\section*{Step-flow growth rate on a miscut surface with adatom loss}

I want the growth rate of a miscut crystal surface on which a precursor deposits adatoms while desorption and chlorine etching remove them. I solve for the adatom density on one terrace, take from it the current into a step, and convert that current into a thickness per unit time.

\subsection*{Premises and conventions}

\begin{enumerate}
\item \emph{Geometry.} The surface is a train of straight, parallel, equally spaced steps of height $h$, separated by equivalent low-index terraces. It descends towards positive $X$, a coordinate in the terrace plane perpendicular to the steps. With the miscut angle $\theta$ and the volume $\Omega$ per atom of the crystal, the terrace width $L$ and the area $A$ per atom in a layer of height $h$ are
\begin{equation}
L=\frac{h}{\tan\theta},\qquad A=\frac{\Omega}{h}.
\label{eq:geom}
\end{equation}

\item \emph{Supply.} The precursor creates adatoms at a uniform, constant rate $F$ per unit terrace area. Their number per unit area is $n$.

\item \emph{Diffusion.} The adatoms are dilute, $An\ll1$, and diffuse independently, with a constant coefficient $D$ along $X$. They nucleate no islands, and the terraces form no vacancies.

\item \emph{Loss.} An adatom desorbs at the rate $k_d$ and is removed by chlorine at the rate $k_{\mathrm{Cl}}$. The two channels are independent and of first order in $n$, so the loss per unit area and time is $n/\tau$, with
\begin{equation}
\frac1\tau=k_d+k_{\mathrm{Cl}}.
\label{eq:tau}
\end{equation}
Removed atoms do not return. Atoms bound in a terrace or a step are not attacked directly: to leave the crystal they must first detach from a step as adatoms.

\item \emph{Ideal steps.} Attachment and detachment hold the density on both sides of a step at the value $n_{\mathrm{eq}}>0$ that is in equilibrium with the crystal.

\item \emph{Steady motion.} All steps move at one velocity $v$, positive for growth, and the density is stationary in their frame. In the main result I also drop the drift of adatoms relative to this frame. This is the quasi-static premise, and I derive its leading correction below.
\end{enumerate}

To connect $F$ and $\tau$ with the gas, I take an ideal Maxwellian gas at the surface temperature $T$. A species of molecular mass $m_i$ and partial pressure $p_i$ at the surface then arrives with the Hertz--Knudsen flux $\Phi_i$. I let a molecule of SiH$_2$Cl$_2$ (DCS) yield one adatom with probability $\beta$, and I let HCl remove an adatom with an effective cross-section $\sigma$:
\begin{equation}
\Phi_i=\frac{p_i}{\sqrt{2\pi m_i k_BT}},\qquad
F=\beta\,\Phi_{\mathrm{DCS}},\qquad
k_{\mathrm{Cl}}=\sigma\,\Phi_{\mathrm{HCl}}.
\label{eq:gas}
\end{equation}
At fixed temperature I hold $\beta$, $\sigma$, $k_d$, $D$ and $n_{\mathrm{eq}}$ independent of the pressures and of the miscut.

\subsection*{Balance on a terrace and at a step}

The diffusion current is $-D\,\partial n/\partial X$ by Fick's law. Conservation of adatoms, with the source of premise 2 and the sink of premise 4, gives
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial X^2}+F-\frac{n}{\tau}.
\end{equation}
I pass to the coordinate $x=X-vt$ and put one terrace at $0<x<L$. By premise 6 the density depends on $x$ alone, so $\partial n/\partial t=-vn'$, where a prime denotes $d/dx$. With premise 5 the problem becomes
\begin{equation}
Dn''+vn'+F-\frac{n}{\tau}=0,\qquad n(0)=n(L)=n_{\mathrm{eq}}.
\label{eq:moving}
\end{equation}

In this frame the adatom current is $j=-Dn'-vn$. The step at $x=0$ receives $-j(0)$ from the terrace ahead of it. From the terrace behind it receives, by periodicity, $j(L)$. The terms $vn_{\mathrm{eq}}$ cancel in the sum because the density is the same on both sides. The net number of atoms incorporated per unit step length and time is therefore
\begin{equation}
J=j(L)-j(0)=D\,[\,n'(0)-n'(L)\,].
\label{eq:Jdef}
\end{equation}
Each incorporated atom enlarges the upper terrace by the area $A$, so
\begin{equation}
v=AJ.
\label{eq:vJ}
\end{equation}

\subsection*{The adatom profile}

Without steps the steady density would be $F\tau$, at which loss equals supply. I measure the departure from this value by a function $u(x)$, and I introduce the diffusion length $x_s$ and the reduced half-width $s$ of the terrace:
\begin{equation}
n=F\tau-(F\tau-n_{\mathrm{eq}})\,u,\qquad
x_s=\sqrt{D\tau},\qquad s=\frac{L}{2x_s}.
\label{eq:defs}
\end{equation}
On substitution into \eqref{eq:moving} the constant terms cancel, and the problem is solved if
\begin{equation}
u''+\frac{v}{D}\,u'-\frac{u}{x_s^2}=0,\qquad u(0)=u(L)=1.
\label{eq:u}
\end{equation}
The quasi-static premise removes the middle term. The general solution is then a combination of $\cosh[(x-L/2)/x_s]$ and $\sinh[(x-L/2)/x_s]$. Equal values at the two ends exclude the odd function, and the value 1 fixes the coefficient of the even one:
\begin{equation}
u(x)=\frac{\cosh[(x-L/2)/x_s]}{\cosh s}.
\label{eq:profile}
\end{equation}
Since $0<u\le1$, the density lies between $n_{\mathrm{eq}}$ and $F\tau$ across the terrace. Its extreme value is in the middle,
\begin{equation}
n_{\mathrm{mid}}=F\tau-\frac{F\tau-n_{\mathrm{eq}}}{\cosh s},
\label{eq:mid}
\end{equation}
and this is a maximum when $F\tau>n_{\mathrm{eq}}$. In that case the dilution required by premise 3 amounts to $An_{\mathrm{mid}}\ll1$.

\subsection*{Step velocity and growth rate}

Differentiating \eqref{eq:profile} gives $u'(L)=-u'(0)=(\tanh s)/x_s$. The two sides of a step thus contribute equally to \eqref{eq:Jdef}, and with $D=x_s^2/\tau$ I obtain
\begin{equation}
J=\frac{2D}{x_s}\,(F\tau-n_{\mathrm{eq}})\tanh s
 =2x_s\Bigl(F-\frac{n_{\mathrm{eq}}}{\tau}\Bigr)\tanh s .
\label{eq:J}
\end{equation}
By \eqref{eq:vJ} the step velocity is
\begin{equation}
v=\frac{2\Omega x_s}{h}\Bigl(F-\frac{n_{\mathrm{eq}}}{\tau}\Bigr)\tanh s .
\label{eq:v}
\end{equation}
Steps pass a fixed point at the frequency $v/L$, and each raises the surface there by $h$. I define the growth rate $R$ along the terrace normal, so that $R=vh/L=v\tan\theta=\Omega J/L$. The result is
\begin{equation}
\boxed{\;R=\Omega\Bigl(F-\frac{n_{\mathrm{eq}}}{\tau}\Bigr)\,
\frac{2x_s}{L}\,\tanh\frac{L}{2x_s}\;}
\label{eq:R}
\end{equation}
under premises 1 to 6. The normal of the mean surface makes the angle $\theta$ with the terrace normal, so the film thickness measured along it increases at the rate $R\cos\theta$.

\subsection*{The same rate from the atom count}

I can also find $R$ without using the gradients at the steps, since in a steady state every deposited atom that is not lost must be incorporated. The terrace average of \eqref{eq:profile} is
\begin{equation}
\eta(s)\equiv\frac1L\int_0^L u\,dx=\frac{\tanh s}{s}.
\label{eq:eta}
\end{equation}
The mean density is then $\bar n=F\tau(1-\eta)+n_{\mathrm{eq}}\eta$, and supply minus loss gives
\begin{equation}
\frac{R}{\Omega}=F-\frac{\bar n}{\tau}=F\eta-\frac{n_{\mathrm{eq}}}{\tau}\,\eta ,
\label{eq:count}
\end{equation}
which is \eqref{eq:R} again.

Linearity lets me interpret the two terms separately. The part $F\tau(1-u)$ of the density has the source $F$ and vanishes at the steps, so it describes deposited atoms that have not yet reached a step. They are lost at the mean rate $F(1-\eta)$, which makes $\eta$ the probability that a deposited atom reaches a step before it is removed. The remaining part, $n_{\mathrm{eq}}u$, has no source on the terrace and describes atoms released by the steps. They are lost at the mean rate $n_{\mathrm{eq}}\eta/\tau$, which is the rate at which the crystal is etched when $F=0$.

\subsection*{Dependence on miscut}

The miscut enters \eqref{eq:R} through $s$. I define a crossover angle $\theta_c$, at which $L=2x_s$, by
\begin{equation}
\tan\theta_c=\frac{h}{2x_s},\qquad\text{so that}\qquad s=\frac{\tan\theta_c}{\tan\theta}.
\label{eq:thetac}
\end{equation}
Logarithmic differentiation of \eqref{eq:eta} gives $d\ln\eta/d\ln s=2s/\sinh 2s-1$. This is negative because $\sinh 2s>2s$, so $\eta$ falls as $s$ rises. For $R\ne0$ the sensitivity to miscut follows as
\begin{equation}
S\equiv\frac{d\ln|R|}{d\ln\tan\theta}=1-\frac{2s}{\sinh 2s},\qquad 0<S<1.
\label{eq:S}
\end{equation}
A larger miscut therefore speeds up net growth and net etching alike.

For narrow terraces I expand $\tanh s=s-s^3/3+\dots$, and for wide terraces I use $\tanh s\to1$:
\begin{align}
R&\simeq\Omega\Bigl(F-\frac{n_{\mathrm{eq}}}{\tau}\Bigr)\Bigl(1-\frac{L^2}{12x_s^2}\Bigr), && L\ll 2x_s,\\
R&\simeq\Omega\Bigl(F-\frac{n_{\mathrm{eq}}}{\tau}\Bigr)\frac{2x_s}{h}\tan\theta, && L\gg 2x_s.
\end{align}
In the first limit the capture probability tends to 1 and the rate becomes independent of miscut. In the second each step collects the net supply from a strip of effective width $x_s$ on either side. Its velocity \eqref{eq:v} no longer depends on $L$, and the rate is proportional to the step density.

\subsection*{Dependence on HCl}

Adding HCl shortens $\tau$, which lowers both the net supply $F-n_{\mathrm{eq}}/\tau$ and the capture probability. To find the combined effect for either sign of $R$, I put $1/\tau=4Ds^2/L^2$ into \eqref{eq:count}:
\begin{equation}
\frac{R}{\Omega}=F\,\frac{\tanh s}{s}-\frac{4Dn_{\mathrm{eq}}}{L^2}\,s\tanh s .
\label{eq:split}
\end{equation}
At fixed miscut $s$ rises with $p_{\mathrm{HCl}}$. The first term then falls, while the subtracted term grows because $s$ and $\tanh s$ both increase. Hence $R$ decreases strictly with the HCl pressure.

Since $\eta>0$, the rate changes sign where $F\tau=n_{\mathrm{eq}}$. For $F>k_dn_{\mathrm{eq}}$, equations \eqref{eq:tau} and \eqref{eq:gas} place this change from growth to etching at
\begin{equation}
p^*_{\mathrm{HCl}}=\frac{\sqrt{2\pi m_{\mathrm{HCl}}k_BT}}{\sigma}
\Bigl(\frac{F}{n_{\mathrm{eq}}}-k_d\Bigr).
\label{eq:pstar}
\end{equation}
This pressure is independent of the miscut and of $D$, because at the balance point the density is uniform and no adatom current flows.

\subsection*{Correction for step motion}

I now restore the drift term in \eqref{eq:u}. With $q=v/(2D)$ and $\kappa=\sqrt{q^2+x_s^{-2}}$, the characteristic roots are $-q\pm\kappa$, and the solution with $u(0)=u(L)=1$ is
\begin{equation}
u=\frac{e^{-qx}\sinh[\kappa(L-x)]+e^{q(L-x)}\sinh\kappa x}{\sinh\kappa L}.
\end{equation}
Its slopes at the two ends differ by
\begin{equation}
u'(L)-u'(0)=2\kappa\,\frac{\cosh\kappa L-\cosh qL}{\sinh\kappa L}.
\end{equation}
I insert this into \eqref{eq:Jdef} and write $P=qL=vL/(2D)$ for the P\'eclet number and $K=\kappa L=\sqrt{P^2+4s^2}$. The rate keeps the form $R=\Omega(F-n_{\mathrm{eq}}/\tau)\,\eta_P$, with
\begin{equation}
\eta_P=\frac{K\,(\cosh K-\cosh P)}{2s^2\sinh K}.
\end{equation}
This function is even in $P$ and equals $\eta$ at $P=0$, so there is no first-order correction. Expanding at fixed $s$, with $K=2s+P^2/(4s)+\dots$ and $\cosh P=1+P^2/2+\dots$, I find $\eta_P=\eta\,[1+\delta+O(P^4)]$, where
\begin{equation}
\delta=P^2\Bigl[\frac{1}{8s^2}\Bigl(1+\frac{2s}{\sinh 2s}\Bigr)-\frac{1}{4\sinh^2 s}\Bigr].
\end{equation}
To this order I may evaluate $P$ with the quasi-static velocity \eqref{eq:v}. That gives $P=2\epsilon s\tanh s$, with the coverage difference $\epsilon=A(F\tau-n_{\mathrm{eq}})$, and therefore
\begin{equation}
\delta=\epsilon^2\Bigl[\frac{\tanh^2 s}{2}\Bigl(1+\frac{2s}{\sinh 2s}\Bigr)-\frac{s^2}{\cosh^2 s}\Bigr].
\label{eq:delta}
\end{equation}
Each of the two terms in the square bracket lies between 0 and 1, because $\tanh s<1$, $\sinh 2s>2s$ and $\cosh s>s$. The leading relative correction to \eqref{eq:R} thus obeys $|\delta|\le\epsilon^2$.

\subsection*{Numerical illustration}

I take a model of Si(001) miscut by $0.3^{\circ}$, growing from SiH$_2$Cl$_2$ with added HCl at $850\,^{\circ}$C. The partial pressures at the surface are $p_{\mathrm{DCS}}=40$~Pa and $p_{\mathrm{HCl}}=100$~Pa, and the molecular masses are $101$~amu and $36.5$~amu respectively.

The model crystal is diamond-cubic, with an assumed lattice parameter $a=0.54$~nm and steps assumed to be one (001) atomic layer high. The cubic cell holds eight atoms in four such layers, so $\Omega=a^3/8=0.0197$~nm$^3$ and $h=a/4=0.135$~nm. Equation \eqref{eq:geom} gives $L=25.8$~nm.

For the kinetics I assume the round values $\beta=0.0001$, $\sigma=0.01$~nm$^2$, $k_d=1000$~s$^{-1}$, $D=1 \times 10^{-8}$~cm$^2$/s and $n_{\mathrm{eq}}=5 \times 10^{10}$~cm$^{-2}$. The numbers that follow rest on these assumptions and belong to the model.

From \eqref{eq:gas} the supply is $F=3.13 \times 10^{15}$~cm$^{-2}$\,s$^{-1}$, which without loss would give $\Omega F=0.616$~nm/s. The chlorine channel has $k_{\mathrm{Cl}}=1.30 \times 10^{4}$~s$^{-1}$, so that $\tau=7.14 \times 10^{-5}$~s and $x_s=8.45$~nm. Then $s=1.53$ and the capture probability is $\eta=0.596$. The net supply is the fraction $1-n_{\mathrm{eq}}/(F\tau)=0.776$ of $F$. Equation \eqref{eq:R} multiplies these factors:
\begin{equation}
R=(0.616\ \mathrm{nm/s})\times 0.776\times 0.596=0.285\ \mathrm{nm/s}.
\end{equation}
The steps advance at $v=54.4$~nm/s.

The highest coverage, from \eqref{eq:mid}, is $An_{\mathrm{mid}}=2.2 \times 10^{-4}$, which satisfies the dilution premise. The P\'eclet number is $P=7.0 \times 10^{-4}$, and by \eqref{eq:delta} step motion changes the rate by the fraction $\delta=8.4 \times 10^{-9}$. The miscut lies below the crossover angle $\theta_c=0.46^{\circ}$, and \eqref{eq:S} gives the sensitivity $S=0.71$.

With the HCl switched off and the other inputs unchanged, the model has $x_s=31.6$~nm and $R=0.575$~nm/s. The added HCl multiplies the capture probability by $0.63$ and the net supply by $0.79$, so the shortened diffusion length is the larger of its two effects at this miscut. By \eqref{eq:pstar}, growth stops at $p^*_{\mathrm{HCl}}=473$~Pa, and above this pressure the steps retreat and the model crystal is etched.

The plot below shows the rate \eqref{eq:R} against the HCl pressure for miscuts of $0.1^{\circ}$, $0.3^{\circ}$ and $1^{\circ}$, at $850\,^{\circ}$C and $p_{\mathrm{DCS}}=40$~Pa with the other inputs unchanged. A larger miscut speeds up growth and etching alike and brings the rate closer to the straight line $\Omega(F-n_{\mathrm{eq}}/\tau)$ of the narrow-terrace limit. All the curves fall as HCl is added and cross zero at the same pressure $p^*_{\mathrm{HCl}}$.

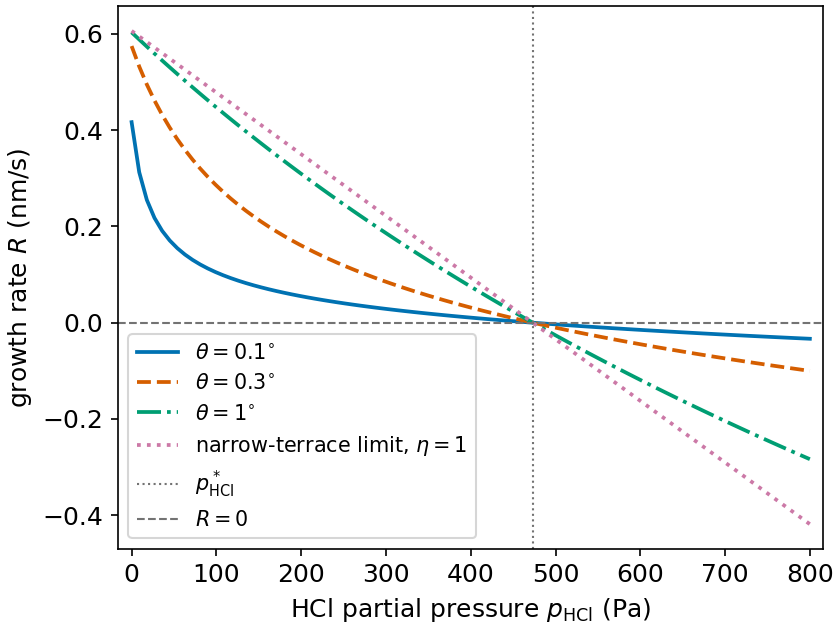

